\section*{Comments on the crystallographic quantum of etch per cycle}

\paragraph{The statement.}
Let $a$ be the edge of the cubic cell of a crystal with the diamond or zincblende structure. Removing one atomic plane from (100), one atomic plane from (110), or one bilayer from (111) lowers the surface by
\begin{equation}\label{eq:result}
\Delta_{100}=\frac{a}{4},\qquad
\Delta_{110}=\frac{a}{2\sqrt2},\qquad
\Delta_{111}=\frac{a}{\sqrt3}.
\end{equation}
On zincblende (100), a layer holding whole formula units consists of two planes and has the height $a/2$. The comments below derive these four lengths and connect them with the etch per cycle.

\paragraph{On ``the surface''.}
The premises are an ideal crystal cut without reconstruction or relaxation, and a flat surface before and after removal. The position of the surface is the height of its topmost atomic plane, measured along the outward normal.

The atoms form two sublattices. Sublattice A occupies the points
\begin{equation}\label{eq:lattice}
\mathbf R=\frac a2\,(n_2+n_3,\;n_1+n_3,\;n_1+n_2),\qquad n_1,n_2,n_3\ \text{integers},
\end{equation}
which form a face-centred cubic lattice. Sublattice B occupies $\mathbf R+\boldsymbol\tau$ with $\boldsymbol\tau=\frac a4(1,1,1)$. In diamond both sublattices carry the same element; in zincblende they carry different ones.

The Miller indices $h,k,l$ have no common factor. The plane $hx+ky+lz=\text{const}$ has the unit normal
\begin{equation}\label{eq:normal}
\mathbf n=\frac{(h,k,l)}{N},\qquad N=\sqrt{h^2+k^2+l^2}.
\end{equation}

\paragraph{On ``quantum''.}
Two flat surfaces are of the same kind if a symmetry operation of the bulk crystal that preserves the outward normal carries one into the other. The quantum is the smallest positive lowering that leads to a surface of the same kind. With this definition the number of planes per quantum is a result and need not be put in by hand.

\paragraph{On the spacing within one sublattice.}
The formula $a/N$ belongs to a simple cubic lattice. For the face-centred lattice, the heights of the A atoms follow from \eqref{eq:lattice} and \eqref{eq:normal}:
\begin{equation}\label{eq:heights}
\mathbf n\cdot\mathbf R=\frac{a}{2N}\bigl[n_1(k+l)+n_2(h+l)+n_3(h+k)\bigr].
\end{equation}
By B\'ezout's identity, the bracket runs through all integer multiples of
\begin{equation}
g=\gcd(k+l,\;h+l,\;h+k).
\end{equation}
The A planes are therefore evenly spaced by $D=ga/(2N)$.

To find $g$, note that
\begin{equation}
2h=(h+l)+(h+k)-(k+l),
\end{equation}
and likewise for $2k$ and $2l$. Hence $g$ divides $2h$, $2k$ and $2l$. Since $h,k,l$ have no common factor, $g$ divides 2. It equals 2 if all three pair sums are even, which requires indices of equal parity. They cannot all be even, so they are all odd. Thus
\begin{equation}\label{eq:D}
D=\begin{cases}a/N,& h,k,l\ \text{all odd},\\[2pt] a/(2N),&\text{otherwise}.\end{cases}
\end{equation}
The three orientations give
\begin{equation}\label{eq:Dthree}
D_{100}=\frac a2,\qquad D_{110}=\frac{a}{2\sqrt2},\qquad D_{111}=\frac{a}{\sqrt3}.
\end{equation}

\paragraph{On the second sublattice.}
The B planes have the same spacing $D$ and are shifted by
\begin{equation}\label{eq:shift}
\mathbf n\cdot\boldsymbol\tau=\frac{a(h+k+l)}{4N}.
\end{equation}
In units of the respective $D$, the shift is $1/2$ for (100), $1$ for (110) and $3/4$ for (111). This yields three different stackings:
\begin{itemize}
\item On (100), A and B planes alternate at equal distances $D_{100}/2=a/4$.
\item On (110), a shift by a whole $D$ puts the B atoms into the A planes. Each plane contains both sublattices, and adjacent planes are $a/(2\sqrt2)$ apart.
\item On (111), A and B planes alternate at unequal distances,
\begin{equation}\label{eq:gaps}
\frac34D_{111}=\frac{\sqrt3\,a}{4},\qquad \frac14D_{111}=\frac{a}{4\sqrt3}.
\end{equation}
\end{itemize}

\paragraph{On why one plane suffices for diamond (100).}
A lattice translation that lowers a (100) surface has a height of at least $a/2$. The smaller step $a/4$ needs another symmetry operation. Take a quarter turn about the $x$ axis followed by a shift:
\begin{equation}\label{eq:screw}
(x,y,z)\;\to\;(x,-z,y)+\boldsymbol\tau .
\end{equation}
The turn carries the face-centred lattice into itself, so A sites go to B sites. A B site goes to a lattice point plus
\begin{equation}
\frac a4(1,-1,1)+\frac a4(1,1,1)=\frac a2(1,0,1),
\end{equation}
which is a lattice vector, so B sites go to A sites. In diamond the two sublattices carry the same element, and \eqref{eq:screw} is a symmetry. It preserves the normal and changes the height by $a/4$; its inverse performs the lowering. No smaller lowering exists, because adjacent planes are $a/4$ apart. Hence $\Delta_{100}=a/4$, and each new surface is turned by a quarter turn relative to the last.

\paragraph{On the factor of two in zincblende.}
Removing one (100) plane from zincblende also lowers the surface by $a/4$, but it changes the element on top. A symmetry operation preserves the element, so the surface is then of another kind. After the second plane the original element is on top again, and a lattice translation relates the two surfaces. The quantum is therefore $a/2$. The removed pair contains equally many A and B atoms, which makes it a layer of whole formula units.

On (110) this distinction does not arise. Each plane already contains A and B atoms in equal number, and adjacent planes are related by a lattice translation. The quantum is $a/(2\sqrt2)$ for both structures.

\paragraph{On why (111) needs a bilayer.}
An A atom has four nearest neighbours, at
\begin{equation}
\frac a4(1,1,1),\quad \frac a4(1,-1,-1),\quad \frac a4(-1,1,-1),\quad \frac a4(-1,-1,1).
\end{equation}
Projected on $\mathbf n=(1,1,1)/\sqrt3$, these bonds have the heights
\begin{equation}\label{eq:bonds}
\frac{\sqrt3\,a}{4},\quad -\frac{a}{4\sqrt3},\quad -\frac{a}{4\sqrt3},\quad -\frac{a}{4\sqrt3}.
\end{equation}
Comparison with \eqref{eq:gaps} shows that one bond per A atom spans the wide gap and three span the narrow gap. A cut through the wide gap leaves one cut bond per top atom; a cut through the narrow gap leaves three. Symmetry operations preserve this number, so the two cuts give surfaces of different kinds.

Start from a cut through the wide gap, with an A plane on top at height 0. The next B plane lies at $-D_{111}/4$ and the next A plane at $-D_{111}$. Removing the first A plane exposes a surface with three cut bonds per top atom. Removing the B plane as well restores one cut bond per top atom. The two surfaces are related by a lattice translation, and the total lowering is
\begin{equation}\label{eq:bilayer}
\Delta_{111}=\frac{a}{4\sqrt3}+\frac{\sqrt3\,a}{4}=\frac{a+3a}{4\sqrt3}=\frac{a}{\sqrt3}.
\end{equation}
The distance between the two atomic planes inside the bilayer is $a/(4\sqrt3)$, a quarter of this lowering. The remaining three quarters are the wide gap beneath the bilayer.

\paragraph{On counting atoms instead of heights.}
A measured mass loss gives the number of removed atoms per area, $\nu$. The cubic cell contains 8 atoms, so the equivalent thickness is
\begin{equation}\label{eq:count}
t=\frac{\nu}{8/a^3}=\frac{\nu a^3}{8}.
\end{equation}
To compare $t$ with the lowering, the areal density of a plane is needed. One sublattice has $4/a^3$ atoms per volume in equivalent planes of spacing $D$. Each such plane therefore contains
\begin{equation}\label{eq:sigma}
\sigma=\frac{4D}{a^3}
\end{equation}
atoms per area. One (100) plane has $\nu=\sigma=2/a^2$ and gives $t=a/4$. One (110) plane has $\nu=2\sigma=2\sqrt2/a^2$ and gives $t=a/(2\sqrt2)$. One (111) bilayer has
\begin{equation}
\nu=2\sigma=\frac{8}{\sqrt3\,a^2},\qquad t=\frac{a}{\sqrt3}.
\end{equation}
All three values agree with \eqref{eq:result}.

For a single (111) plane the two measures differ. Atom counting gives $t=a/(2\sqrt3)$ for each plane, while the top plane drops by $a/(4\sqrt3)$ and $\sqrt3\,a/4$ in turn. The sums agree after each complete bilayer.

\paragraph{On ``per cycle''.}
The quantum is a property of the crystal; the etch per cycle $G$ is an average over area and cycles. Suppose that each cycle lowers every site of a (111) surface by a whole number $m\ge0$ of bilayers. Let $p_m$ be the fraction of site-cycle pairs with lowering $m$, so that $\sum_m p_m=1$. Then
\begin{equation}\label{eq:mean}
G=\Delta_{111}\sum_{m\ge0}m\,p_m .
\end{equation}
A value of $G/\Delta_{111}$ that is not an integer is thus compatible with whole-bilayer removal at every site. Conversely, $G=\Delta_{111}$ does not prove that every site lost one bilayer: $p_0=p_2=1/2$ gives the same mean.

A lower bound on the unetched fraction follows from $m\ge1$ in all terms other than $m=0$:
\begin{equation}\label{eq:bound}
\frac{G}{\Delta_{111}}=\sum_{m\ge1}m\,p_m\ge\sum_{m\ge1}p_m=1-p_0,
\qquad\text{so}\qquad p_0\ge1-\frac{G}{\Delta_{111}}.
\end{equation}

\paragraph{On the chlorine that a bilayer requires.}
Consider a cycle in which chlorine modifies a Ge(111) surface and argon ions then remove material. Let each removed Ge atom take along $x$ Cl atoms on average, and let all chlorine taken up in a cycle leave in this way. By \eqref{eq:count}, the removed Ge per area is $\nu=8G/a^3$, and the chlorine uptake per area is $x\nu$. Dividing by the density of top atoms, $\sigma=4/(\sqrt3\,a^2)$, gives the uptake per top atom,
\begin{equation}\label{eq:chlorine}
c=\frac{x\nu}{\sigma}=\frac{2\sqrt3\,xG}{a}=2x\,\frac{G}{\Delta_{111}} .
\end{equation}
The factor 2 appears because a bilayer contains two Ge atoms for each top atom. On the surface with one cut bond per top atom, one Cl per cut bond means $c=1$. This uptake removes
\begin{equation}
G=\frac{\Delta_{111}}{2x},
\end{equation}
which is a whole bilayer for $x=1/2$ and half a bilayer for $x=1$. The crystal fixes the unit in which removal is counted; the chemistry of the cycle enters through $c$ and $x$.

\paragraph{A numerical case: Ge(111) in a chlorine--argon cycle.}
The model crystal has the diamond structure and an assumed lattice constant $a=$ 0.57 nm. Its surface has one cut bond per top atom, and every local lowering is a whole number of bilayers. By \eqref{eq:bilayer}, the quantum is
\begin{equation}
\Delta_{111}=\frac{a}{\sqrt3}=0.329\ \text{nm}.
\end{equation}
A made-up depth reading of 12 nm after 50 cycles gives
\begin{equation}
G=0.240\ \text{nm per cycle},\qquad \frac{G}{\Delta_{111}}=0.729.
\end{equation}
The mean removal is less than one bilayer per cycle. By \eqref{eq:bound}, at least a fraction 0.27 of all site-cycle pairs shows no lowering.

Equation \eqref{eq:count} converts the etch per cycle into 10.4 Ge atoms removed per $\text{nm}^2$ and cycle. With an assumed $x=$ 2 Cl atoms per removed Ge atom, the chlorine uptake is 20.7 atoms per $\text{nm}^2$ and cycle. By \eqref{eq:chlorine} this is $c=$ 2.92 Cl atoms per top Ge atom, more than the single Cl atom that one cut bond accounts for. In this model, one Cl per cut bond cannot supply the observed removal, although that removal is less than a bilayer per cycle.

$x$, the mean number of Cl atoms per removed Ge atom, is varied in the plot of the etch per cycle $G=\Delta_{111}/(2x)$ that one Cl per cut bond can supply, with $a=$ 0.57 nm and $c=1$ held fixed. The curve passes through one whole bilayer at $x=1/2$ and falls to the value of $G$ from the depth reading at $x=$ 0.686. At the assumed $x=$ 2 it lies well below that value, at 0.0823 nm per cycle.

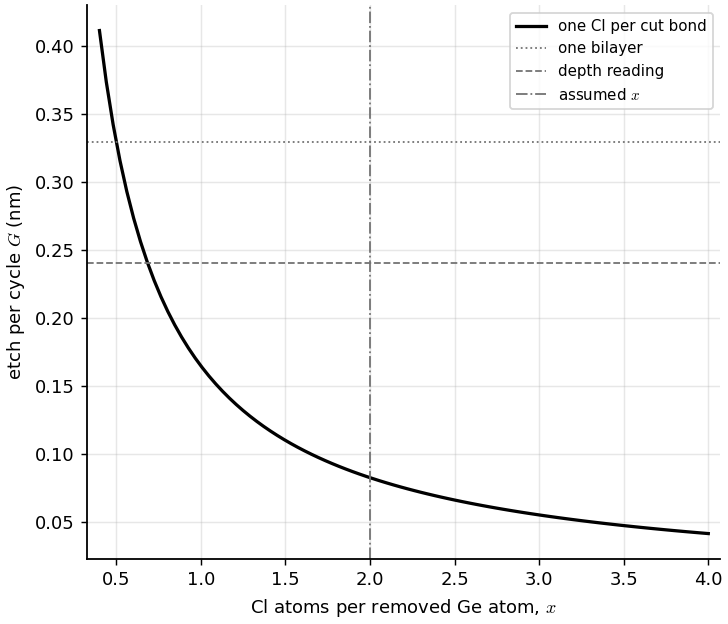

